# A fitted Preston exponent and the straight-line assumption

**Student:** I tested a barrier slurry between 7 and 21 kPa at fixed speed $V$ and fitted $\mathrm{RR}\propto P^n$. If the true law has a threshold, $\mathrm{RR}=kV(P-P_t)$ for $P>P_t$, the log-log slope is $P/(P-P_t)$, above 1. If it has a chemical offset, $\mathrm{RR}=kVP+R_0$, the slope is $kVP/(kVP+R_0)$, below 1. So I set $n$ equal to the slope and solve for $P_t$ or $R_0$. What is there to discuss?

**Lecturer:** The words "set $n$ equal to the slope". Your formulas are derivatives at one pressure. Your $n$ comes from a window of finite width. Equating them assumes that the log-log curve is straight across the window.

**Student:** Both laws are straight lines in $P$.

**Lecturer:** In $P$, yes. Take logarithms and see. Treat both laws at once, with $k$, $V$, $P_t$ and $R_0$ constant and positive:

$$\mathrm{RR}=kV(P+B),\qquad B=-P_t\ \text{ or }\ B=\frac{R_0}{kV}.$$

The local slope is

$$s=\frac{d\ln \mathrm{RR}}{d\ln P}=\frac{P}{P+B}.$$

Differentiate once more with respect to $\ln P$:

$$\frac{ds}{d\ln P}=\frac{PB}{(P+B)^2}=s(1-s).$$

This vanishes for $s=1$, which means $B=0$, the plain Preston law. With a threshold or an offset the curve bends.

**Student:** Then which pressure does my $n$ belong to?

**Lecturer:** Let the fit use the two end pressures $P_1$ and $P_2$. Define

$$P_0=\sqrt{P_1P_2},\qquad w=\tfrac12\ln\frac{P_2}{P_1},\qquad u=\ln\frac{P}{P_0}.$$

The window runs from $u=-w$ to $u=w$, and

$$n=\frac{\ln(\mathrm{RR}_2/\mathrm{RR}_1)}{\ln(P_2/P_1)}=\frac{1}{2w}\int_{-w}^{w}s\,du.$$

So $n$ is the mean of the local slope over $\ln P$. Now expand $s$ about the centre, where it equals $s_0=P_0/(P_0+B)$. The second derivative follows from the first:

$$\frac{d^2s}{du^2}=(1-2s)\frac{ds}{du}=s(1-s)(1-2s).$$

The term linear in $u$ integrates to zero, and the mean of $u^2$ is $w^2/3$. Hence

$$\boxed{\,n=s_0+\frac{w^2}{6}\,s_0(1-s_0)(1-2s_0)+O(w^4)\,}$$

The second term is the first correction to the straight-line assumption.

**Student:** And its sign?

**Lecturer:** With a threshold below the window, $s_0>1$. Both brackets are negative, so the correction raises $n$. With an offset, $0<s_0<1$, and the sign is that of $1-2s_0$: negative for $B<P_0$, positive for $B>P_0$.

**Student:** My top pressure is 3 times the bottom one. That isn't a small window. Why should I trust an expansion?

**Lecturer:** Test it against the closed form

$$n=\frac{\ln\left[(P_2+B)/(P_1+B)\right]}{\ln(P_2/P_1)}.$$

Here $P_0=$ 12.1 kPa and $w=$ 0.549. We have no measured threshold or offset, so take two model slurries: one with an assumed $P_t=$ 2 kPa, the other with an assumed $R_0/(kV)=$ 4 kPa. The factor $kV$ cancels from every exponent.

| Model law | $s_0$ | First correction | $s_0$ + correction | $n$, closed form |
|---|---|---|---|---|
| Threshold | 1.1975 | 0.0166 | 1.2141 | 1.2152 |
| Offset | 0.7519 | -0.0047 | 0.7472 | 0.7473 |

In both rows what remains after the first correction is less than a tenth of that correction.

**Student:** So the correction is in the second decimal at most. I'd call the curve straight and go home.

**Lecturer:** Compare it with what you are interpreting, the departure from 1. For the threshold model the correction is 8.4% of $s_0-1$. And a small correction doesn't make the curve straight. Split the threshold model's window at $P_0$ and fit each half.

**Student:** The lower half gives 1.284, the upper half 1.146. Those are far apart!

**Lecturer:** Each half averages $s$ on one side of the centre, so the linear term survives: the halves give $s_0\mp\tfrac{w}{2}s_0(1-s_0)$ to first order in $w$, with the upper sign for the lower half. The full window averages the two, and the linear terms cancel. That is how the fitted exponent can depend strongly on the window while staying close to the slope at the window's own centre.

**Student:** I'd have quoted the slope at the ordinary midpoint, 14 kPa.

**Lecturer:** Then you lose part of that cancellation. The arithmetic mean is $P_m=P_0\cosh w$, which lies at $u=\ln\cosh w\approx w^2/2$. The slope there is $s_m\approx s_0+\tfrac{w^2}{2}s_0(1-s_0)$. Subtract it from the boxed result:

$$n-s_m\approx\frac{w^2}{6}s_0(1-s_0)\left[(1-2s_0)-3\right]=-\frac{w^2}{3}\,s_0(1-s_0)(1+s_0).$$

For the threshold model the actual difference $n-s_m$ is 0.0485, more than twice the difference $n-s_0$.

The local slope falls all the way across the window and passes through the two-pressure exponent $n$ at a pressure closer to $P_0$ than to $P_m$. The plot shows $s$ against $P$ on a logarithmic axis for the threshold model with $P_t=$ 2 kPa, from $P_1=$ 7 kPa to $P_2=$ 21 kPa, with $n$ as the horizontal line.

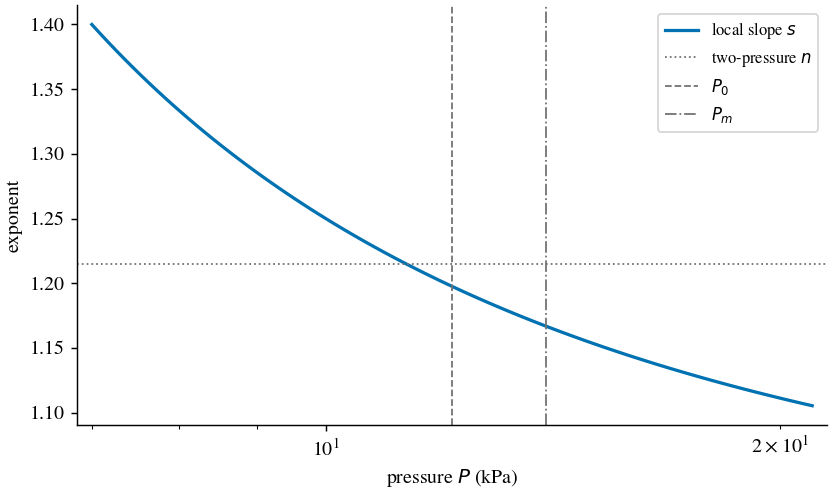

**Student:** Suppose I use many pressures instead of two. Surely a proper least-squares line cures this?

**Lecturer:** It reduces the correction without removing it. Spread the points densely and evenly in $\ln P$, with equal weights on $\ln\mathrm{RR}$. The fitted slope is

$$n_{\mathrm{LS}}=\frac{\int_{-w}^{w}u\,\ln \mathrm{RR}\,du}{\int_{-w}^{w}u^2\,du}.$$

The cubic term of $\ln\mathrm{RR}$ is $\tfrac16 s_0(1-s_0)(1-2s_0)\,u^3$, and $\int u^4du\big/\int u^2du=3w^2/5$. So $w^2/6$ becomes $w^2/10$. The threshold model then gives $n_{\mathrm{LS}}=$ 1.2079.

**Student:** Back to what I wanted, the threshold. How wrong is my method?

**Lecturer:** Take the two-pressure exponent of the threshold model and pretend you don't know $P_t$. Setting $n=s_0$ gives $P_t=P_0(1-1/n)$.

**Student:** That is 2.15 kPa, where the model has 2 kPa. And with my midpoint in place of $P_0$ I get 2.48 kPa.

**Lecturer:** Now drop the straight-line assumption altogether. Write $\rho=(P_2/P_1)^n$, which is the ratio of the two removal rates. The threshold law says $\rho=(P_2-P_t)/(P_1-P_t)$, so

$$P_t=\frac{\rho P_1-P_2}{\rho-1}.$$

**Student:** Which returns 2.0 kPa. So the exponent was a detour: two removal rates and a linear law give the threshold directly.

**Lecturer:** Yes, given that law with constant $k$, $V$ and $P_t$. If you report $n$ anyway, report $P_1$ and $P_2$ with it. Without them, neither $s_0$ nor its correction can be assigned to a pressure.